# Geometric phase in reaction rates: even and odd winding paths

## 1. Premises and conventions

Three nuclei move in their centre-of-mass frame. The coordinates are mass-scaled so that the kinetic energy is $-\hbar^2\nabla^2/2\mu$, where $\mu$ is the reduced mass of the colliding atom and molecule. The following premises define the model.

**Premise 1 (two electronic states).** In a real basis that does not depend on the nuclear geometry, the electronic Hamiltonian is

$$V=V_0\,\mathbf 1-\rho\,(\sigma_z\cos\phi+\sigma_x\sin\phi),\qquad \rho\ge 0. \tag{1}$$

Here $\sigma_x$ and $\sigma_z$ are Pauli matrices, and $V_0$, $\rho\cos\phi$ and $\rho\sin\phi$ are smooth, single-valued functions of the shape of the nuclear triangle. The eigenvalues $V_0\mp\rho$ meet on the seam $\rho=0$, the conical intersection. The angle $\phi$ runs around the seam.

**Premise 2 (one surface).** The nuclei move on the lower surface, and coupling to the upper state is dropped. A hard wall excludes a thin tube around the seam. The remaining configuration space $M$ contains loops that encircle the tube.

**Premise 3 (channels).** The energy lies below three-body break-up. The atom–molecule interaction vanishes beyond a separation $R$, and there each arrangement of the nuclei occupies its own sector of $\phi$. The surface $\phi=\pm\pi$, called the cut, lies between two sectors.

**Premise 4 (angular momentum).** There is no external field, and the Hamiltonian does not act on spins. The angular momentum $J$ of the nuclear motion is then conserved.

The label GP marks the treatment that includes the geometric phase, and NGP the treatment that omits it. Scattering matrices refer to flux-normalised channels, and $S_{fi}$ leads from channel $i$ to channel $f$. The entrance wavenumber is $q$, the collision energy is $E=\hbar^2q^2/2\mu$, and $k$ denotes a rate coefficient. The molecule has vibrational and rotational quantum numbers $v$ and $j$, primed after the collision.

## 2. The geometric phase as a boundary condition

The normalised real eigenvector of (1) with eigenvalue $V_0-\rho$ is

$$\chi(\phi)=\begin{pmatrix}\cos(\phi/2)\\ \sin(\phi/2)\end{pmatrix},\qquad \chi(\phi+2\pi)=-\chi(\phi). \tag{2}$$

By Premise 2 the total wave function is $\Psi=\psi\chi$, with $\psi$ the nuclear factor. From (2), $\chi^{T}\nabla\chi=0$ and $\chi^{T}\nabla^2\chi=-|\nabla\phi|^2/4$. Hence

$$\chi^{T}\nabla^2(\psi\chi)=\nabla^2\psi-\tfrac14|\nabla\phi|^2\psi .$$

Projecting the Schrödinger equation on $\chi$ gives the nuclear Hamiltonian

$$H=-\frac{\hbar^2}{2\mu}\nabla^2+V_0-\rho+\frac{\hbar^2}{8\mu}|\nabla\phi|^2 . \tag{3}$$

It contains no vector potential, and its coefficients are $2\pi$-periodic in $\phi$.

The product $\Psi$ must be single-valued on $M$. Since $\chi$ changes sign around the seam, $\psi$ must change sign too. The NGP treatment is defined by the same $H$ with a periodic $\psi$:

$$\psi_{\rm GP}(\phi+2\pi)=-\psi_{\rm GP}(\phi),\qquad \psi_{\rm NGP}(\phi+2\pi)=+\psi_{\rm NGP}(\phi). \tag{4}$$

The other coordinates are held fixed in (4) and are not written. The two treatments thus solve one differential equation with two boundary conditions.

## 3. Sorting paths by winding number

Unroll $M$ by letting $\phi$ run over the whole real line. Let $\tilde K(\phi',\phi;t)$ be the propagator of (3) on this unrolled space.

Take both end points in $(-\pi,\pi)$. Follow $\phi$ continuously along a path in $M$. The path then ends at $\phi'+2\pi n$ in the unrolled space. The integer $n$ is its winding number: the crossings of the cut towards increasing $\phi$, minus those towards decreasing $\phi$. A continuous deformation with fixed end points cannot change this integer. The Feynman sum over all paths with winding number $n$ is therefore

$$K_n=\tilde K(\phi'+2\pi n,\phi;t).$$

Form the two sums

$$K_\pm=\sum_{n=-\infty}^{\infty}(\pm1)^nK_n . \tag{5}$$

They have three properties.

1. Each $K_n$ solves the time-dependent Schrödinger equation in the final coordinates, because $H$ is unchanged by a shift of $2\pi$. So do the sums.
2. At $t=0$ the term $n=0$ is the delta function. The other terms vanish, because their end points lie in different intervals of length $2\pi$.
3. The shift $\phi'\to\phi'+2\pi$ turns $K_n$ into $K_{n+1}$. Relabelling the sum gives $K_\pm\to\pm K_\pm$.

The equation, the initial value and the boundary condition fix a propagator. Comparison with (4) shows that $K_+$ is the NGP propagator and $K_-$ the GP propagator. Collect the even and the odd terms:

$$K_e=\sum_{n\ {\rm even}}K_n,\qquad K_o=\sum_{n\ {\rm odd}}K_n,$$

$$K_{\rm NGP}=K_e+K_o,\qquad K_{\rm GP}=K_e-K_o . \tag{6}$$

The geometric phase reverses the sign of the odd paths relative to the even ones. It leaves the sum within each class unchanged.

**Check on a ring.** Take $H=-(\hbar^2/2\mathcal I)\,\partial_\phi^2$, with moment of inertia $\mathcal I$, and the imaginary time $t=-2i\mathcal I\tau/\hbar$. Then $\tilde K$ is a Gaussian in $\Delta=\phi'-\phi$, and Poisson's summation formula gives

$$\sum_n\frac{(\pm1)^n}{\sqrt{4\pi\tau}}\,e^{-(\Delta+2\pi n)^2/4\tau}=\frac1{2\pi}\sum_m e^{-m^2\tau+im\Delta}.$$

The index $m$ runs over the integers for the upper sign and over the half-odd integers for the lower sign. These are the angular quantum numbers that the two conditions (4) require.

## 4. The scattering matrix on the double cover

Equation (6) depends on $n$ through its parity alone. It is therefore enough to identify $\phi$ with $\phi+4\pi$. The resulting space is the double cover of $M$. Sheet 1 is $-\pi<\phi<\pi$ and sheet 2 is $\pi<\phi<3\pi$. An even path ends on the sheet where it began, and an odd path ends on the other sheet. So $K_e$ propagates within a sheet and $K_o$ between the sheets.

By Premise 3 no asymptotic channel meets the cut. Each channel $c$ thus has two separate copies, $|c,1\rangle$ and $|c,2\rangle$, and the same channel functions serve for GP and NGP.

A scattering matrix element is the long-time limit of the propagator taken between incoming and outgoing channel wave packets. This operation is linear. Let it produce the matrix $A$ from $K_e$ and the matrix $B$ from $K_o$. The shift by $2\pi$ swaps the sheets and commutes with $H$, so the scattering matrix of the double cover has the block form

$$\mathcal S=\begin{pmatrix}A&B\\ B&A\end{pmatrix}. \tag{7}$$

The combinations $(|c,1\rangle\pm|c,2\rangle)/\sqrt2$ are periodic and antiperiodic under that shift. They obey the NGP and GP conditions of (4) respectively. In this basis (7) is block diagonal, with blocks

$$S_{\rm NGP}=A+B,\qquad S_{\rm GP}=A-B .$$

Adopt the normalisation $S_e=\sqrt2\,A$ and $S_o=\sqrt2\,B$. Then

$$\boxed{S_{\rm NGP}=\frac{S_e+S_o}{\sqrt2},\qquad S_{\rm GP}=\frac{S_e-S_o}{\sqrt2}} \tag{8}$$

With this choice the transformation is orthogonal and is its own inverse:

$$S_e=\frac{S_{\rm NGP}+S_{\rm GP}}{\sqrt2},\qquad S_o=\frac{S_{\rm NGP}-S_{\rm GP}}{\sqrt2}.$$

Two scattering calculations on $M$, one for each boundary condition, therefore determine the even and odd amplitudes without any enumeration of paths. Rotations do not change $\phi$, so (8) holds for each $J$ separately.

## 5. The interference term

Fix $J$ and one transition $i\to f$, and let $S_e$ and $S_o$ now stand for that matrix element. Define the phase difference

$$D=\arg S_o-\arg S_e .$$

The squared moduli of (8) are the transition probabilities

$$P_{\rm NGP,\,GP}=\tfrac12\left(|S_e|^2+|S_o|^2\right)\pm{\rm Re}\,(S_e^*S_o), \tag{9}$$

with the upper sign for NGP. Their difference is

$$\boxed{P_{\rm NGP}-P_{\rm GP}=2\,{\rm Re}\,(S_e^*S_o)=2|S_e||S_o|\cos D} \tag{10}$$

and their sum is $|S_e|^2+|S_o|^2$. Three consequences follow.

**Both classes are needed.** If either amplitude vanishes, the two probabilities are equal. They are also equal if $\cos D=0$.

**The position of the cut does not matter.** Move the cut across the sector of one arrangement. Every path that joins this arrangement to another changes its winding number by one. For those transitions $S_e$ and $S_o$ trade places. By (8), $S_{\rm NGP}$ is unchanged and $S_{\rm GP}$ changes sign, so (9) and (10) are unchanged.

**The term sums to zero over final channels.** The off-diagonal block of the unitarity condition $\mathcal S^\dagger\mathcal S=1$ reads $A^\dagger B+B^\dagger A=0$. Its diagonal element $ii$ is

$$\sum_f{\rm Re}\left[(S_e)_{fi}^*\,(S_o)_{fi}\right]=0 .$$

The sum runs over all open channels, the elastic one included. The geometric phase redistributes a fixed total probability among them.

## 6. Two identical protons

For H + HD, an outgoing H + HD pair may contain the incident proton either as the free atom or in the molecule. The two amplitudes must be combined according to the Pauli principle.

**Premise 5 (exchange).** Exchange of the protons sends $\phi\to-\phi$, leaves $V_0$ and $\rho$ unchanged, and acts as $\sigma_z$ on the electronic basis. The D + H$_2$ sector is centred on $\phi=0$. The two H + HD sectors, $a$ at positive $\phi$ and $b$ at negative $\phi$, are mirror images, and the cut lies between them.

From (2), $\sigma_z\chi(-\phi)=\chi(\phi)$. The electronic factor is thus symmetric under exchange, and the exchange parity $\eta$ of $\Psi$ is that of $\psi$. Protons are fermions. The antisymmetric spin singlet requires $\eta=+1$, and the symmetric spin triplet requires $\eta=-1$. The NGP treatment is assigned the same parities, so that the two treatments have the same D + H$_2$ channels.

Exchange maps each sheet onto itself and sends $n\to-n$. It preserves the parity of $n$, so it commutes with $A$ and with $B$. Define the channel $|c,b\rangle$ as the exchange image of $|c,a\rangle$. Between the states $(|c,a\rangle+\eta|c,b\rangle)/\sqrt2$, the amplitudes are

$$S_e=\sqrt2\,(A_{fa,ia}+\eta A_{fb,ia}),\qquad S_o=\sqrt2\,(B_{fa,ia}+\eta B_{fb,ia}). \tag{11}$$

Equations (8)–(10) hold with these amplitudes for each spin state.

**Premise 6 (two routes).** For H + HD → H + HD, the amplitudes of paths that cross the surface $\phi=0$ are dropped.

A retained path starts in sector $a$ and stays within $0<\phi<2\pi$ in the unrolled space. If it returns to $a$, it has $n=0$. If it ends in $b$, it has made one net crossing of the cut and has $n=1$. Equation (11) reduces to

$$S_e=\sqrt2\,A_{fa,ia},\qquad S_o=\eta\sqrt2\,B_{fb,ia}. \tag{12}$$

The even amplitude is then the non-reactive one, and the odd amplitude is that of proton exchange. Passing from singlet to triplet keeps both moduli and shifts $D$ by $\pi$.

## 7. The sum over partial waves

Take one spin state and a vibrationally inelastic transition with $j=j'=0$. The orbital angular momentum equals $J$ in both channels, so each $J$ supplies one matrix element. The integral cross section is

$$\sigma=\frac{\pi}{q^2}\sum_{J=0}^\infty(2J+1)\,|S^J|^2 . \tag{13}$$

Define the weights $w_J=(2J+1)|S_e^J||S_o^J|$ and let $D_J$ be the phase difference in partial wave $J$. Equation (10) gives

$$\sigma_{\rm NGP}-\sigma_{\rm GP}=\frac{2\pi}{q^2}\sum_Jw_J\cos D_J .$$

Equation (9) and the inequality $|S_e|^2+|S_o|^2\ge2|S_e||S_o|$ give

$$\sigma_{\rm NGP}+\sigma_{\rm GP}\ge\frac{2\pi}{q^2}\sum_Jw_J .$$

The terms of the difference can have either sign, whereas those of the sum are non-negative. To bound the cancellation, impose two conditions.

- The phase difference is linear in $J$: $D_J=D_0+\beta J$, with $\beta$ not a multiple of $2\pi$.
- The weights rise to a single maximum $w_{\max}$ and then fall to zero, with a finite sum.

Put $w_{-1}=0$. Shifting the index in one of the two sums on the left gives

$$(1-e^{i\beta})\sum_{J\ge0}w_Je^{i\beta J}=\sum_{J\ge0}(w_J-w_{J-1})\,e^{i\beta J}.$$

The modulus of the right side is at most $\sum_J|w_J-w_{J-1}|$. This equals $2w_{\max}$, one rise plus one fall. Since $|1-e^{i\beta}|=2|\sin(\beta/2)|$,

$$\Big|\sum_Jw_J\cos D_J\Big|\le\Big|\sum_Jw_Je^{i\beta J}\Big|\le\frac{w_{\max}}{|\sin(\beta/2)|}.$$

Define the effective number of partial waves as $N_w=\sum_Jw_J/w_{\max}$. Then

$$\boxed{\frac{|\sigma_{\rm NGP}-\sigma_{\rm GP}|}{\sigma_{\rm NGP}+\sigma_{\rm GP}}\le\frac1{N_w\,|\sin(\beta/2)|}} \tag{14}$$

The interference term largely cancels in the sum over $J$ when $N_w|\sin(\beta/2)|\gg1$, even if it is large in each partial wave. The bound is attained for $|S_e^J|=|S_o^J|$ and $N$ equal weights at $J=0,\dots,N-1$, with $\beta=\pi/N$ and $D_0=-(N-1)\beta/2$.

The variation of the phase is essential. For $\beta=0$ and equal moduli, the left side of (14) equals $|\cos D_0|$, however many partial waves contribute. For a single partial wave $N_w=1$, and (14) imposes no restriction.

## 8. One partial wave: the threshold limit

**Premise 7 (threshold).** The transition releases energy, so the final channel is open at $q=0$. Neither boundary condition produces a bound state or resonance at the entrance threshold.

Let $r$ be the atom–molecule distance and $j_J$ a spherical Bessel function. The flux-normalised free radial wave in the entrance channel is proportional to

$$q^{1/2}\,r\,j_J(qr)\;\to\;\frac{q^{J+1/2}\,r^{J+1}}{(2J+1)!!}\qquad(qr\to0).$$

By Premise 3 the interaction acts within $r\le R$, where this form applies for $qR\ll1$. Under Premise 7, Wigner's threshold law states that the inelastic element carries the same power, $S^J\propto q^{J+1/2}$, with a coefficient that has a finite limit.

The law holds for $S_{\rm NGP}$ and for $S_{\rm GP}$. By the inverse of (8) it holds for $S_e$ and $S_o$. The term $J$ of (13) therefore carries a factor $q^{2J}$ relative to the term $J=0$, which is the one that survives as $q\to0$. Write its leading behaviour as

$$S_e=2\sqrt{qb_e}\;e^{i\delta_e},\qquad S_o=2\sqrt{qb_o}\;e^{i\delta_o}. \tag{15}$$

This defines two lengths $b_e$ and $b_o$ and a phase difference $D=\delta_o-\delta_e$, all independent of energy.

The rate coefficient is the relative speed $\hbar q/\mu$ times the cross section, so $k=\pi\hbar P/(\mu q)$ for $J=0$. Inserting (15) in (9) gives

$$P_{\rm NGP,\,GP}=2q\left(b_e+b_o\pm2\sqrt{b_eb_o}\,\cos D\right).$$

The factor $q$ cancels in the rate:

$$k_{\rm NGP,\,GP}=k_0\,(1\pm C\cos D), \tag{16}$$

$$k_0=\frac{2\pi\hbar}{\mu}(b_e+b_o),\qquad C=\frac{2\sqrt{b_eb_o}}{b_e+b_o}\le1 .$$

Since (16) does not depend on energy, it is also the thermal rate coefficient in the limit of zero temperature. The ratio of the two treatments is

$$\frac{k_{\rm NGP}}{k_{\rm GP}}=\frac{1+C\cos D}{1-C\cos D}. \tag{17}$$

Let $s=|S_o|/|S_e|$, so that $C=2s/(1+s^2)$. For $s\ne1$ the ratio is largest at $D=0$, where it equals $[(1+s)/(1-s)]^2$. It is smallest at $D=\pi$, where it takes the reciprocal value. For equal moduli, $C=1$ and

$$\boxed{\frac{k_{\rm NGP}}{k_{\rm GP}}=\frac{1+\cos D}{1-\cos D}=\cot^2\frac D2} \tag{18}$$

At $D=0$ the geometric phase removes the leading term of the rate. At $D=\pi$ it raises that term from zero to $2k_0$. Equation (18) rests on Premises 1–4 and 7, on the limit $qR\to0$ and on $|S_e|=|S_o|$. With identical protons it also uses Premise 5 and refers to one spin state.

**Unpolarised protons.** The singlet has statistical weight $1/4$ and the triplet $3/4$. Let $D$ be the singlet phase difference. By (12), which uses Premise 6, the triplet has the same $k_0$ and $C$ and the opposite sign of $\cos D$. The weighted mean of (16) is

$$\bar k_{\rm NGP,\,GP}=k_0\left(1\mp\tfrac12\,C\cos D\right). \tag{19}$$

Since $|C\cos D|\le1$, the ratio $\bar k_{\rm NGP}/\bar k_{\rm GP}$ lies between $1/3$ and $3$.

## 9. Numerical illustration: H + HD below 1 mK

Apply Premises 1–7 to a model of

$${\rm H}+{\rm HD}(v=4,\,j=0)\;\to\;{\rm H}+{\rm HD}(v'=3,\,j'=0)$$

at a collision energy $E/k_B$ of 0.1 mK. The given masses are 1.008 amu for H and 2.014 amu for D. The model has three assumed parameters:

- an interaction range $R$ of 1 nm;
- a common length $b_e=b_o=b$ of 0.001 nm;
- a singlet phase difference $D$ of 0.5 rad.

The probabilities and rates below are those of this model.

**Kinematics.** The reduced mass is

$$\mu=\frac{m_{\rm H}(m_{\rm H}+m_{\rm D})}{2m_{\rm H}+m_{\rm D}},$$

which is 0.756 amu. The wavenumber $q=\sqrt{2\mu E}/\hbar$ is 0.0177 nm⁻¹. The product $qR$ is 0.0177, much smaller than one, and we take the threshold form (15) with $J=0$.

**Probabilities.** Each class has $|S_e|^2=|S_o|^2=4qb$, equal to 7.06 × 10⁻⁵. For the singlet, (9) gives 1.33 × 10⁻⁴ for $P_{\rm NGP}$ and 8.64 × 10⁻⁶ for $P_{\rm GP}$. Their difference, the interference term (10), is 1.24 × 10⁻⁴.

**Rates.** The mean of the two treatments, $k_0=4\pi\hbar b/\mu$, is 1.06 × 10⁻¹² cm³/s. Equations (16) and (19) with $C=1$ give:

| Proton spin state | $k_{\rm NGP}$ (cm³/s) | $k_{\rm GP}$ (cm³/s) | $k_{\rm NGP}/k_{\rm GP}$ |
|---|---|---|---|
| singlet | 1.98 × 10⁻¹² | 1.29 × 10⁻¹³ | 15.3 |
| triplet | 1.29 × 10⁻¹³ | 1.98 × 10⁻¹² | 0.0652 |
| unpolarised | 5.93 × 10⁻¹³ | 1.52 × 10⁻¹² | 0.390 |

In this model the geometric phase lowers the singlet rate by the factor $\cot^2(D/2)$, equal to 15.3, and raises the triplet rate by the same factor. The triplet has the larger weight, so the unpolarised rate rises, by a factor of 2.56.

The two treatments can differ far more for a single spin state than for unpolarised protons, as the plot of $k_{\rm NGP}/k_{\rm GP}$ against the singlet phase difference shows for $C=1$, with the assumed $D$ of 0.5 rad marked. The singlet ratio $\cot^2(D/2)$ and its reciprocal, the triplet ratio, span several orders of magnitude, whereas the unpolarised ratio stays between $1/3$ and $3$. All three equal one at $D=\pi/2$, where the interference term vanishes.

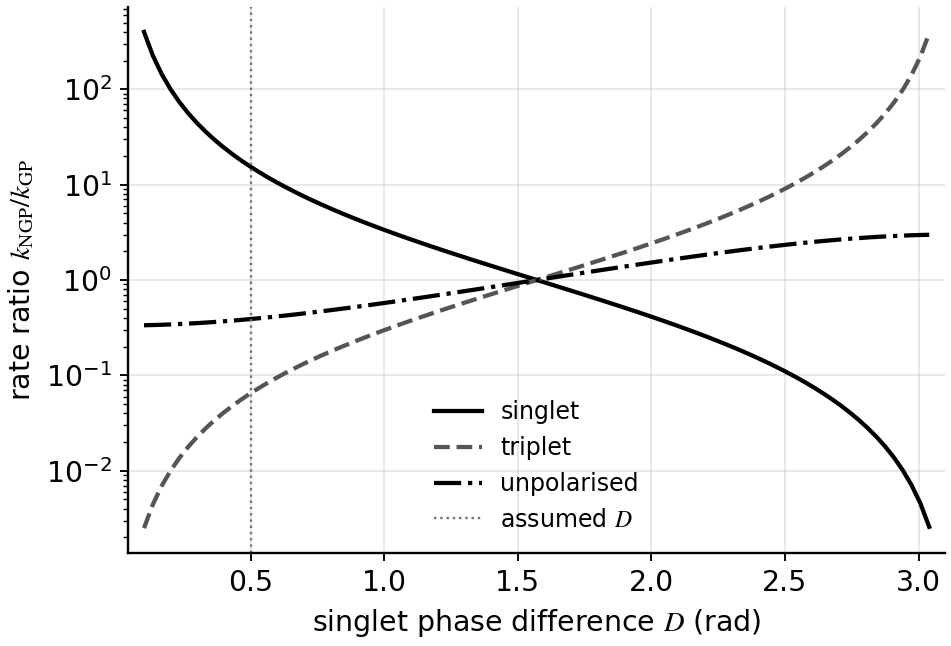

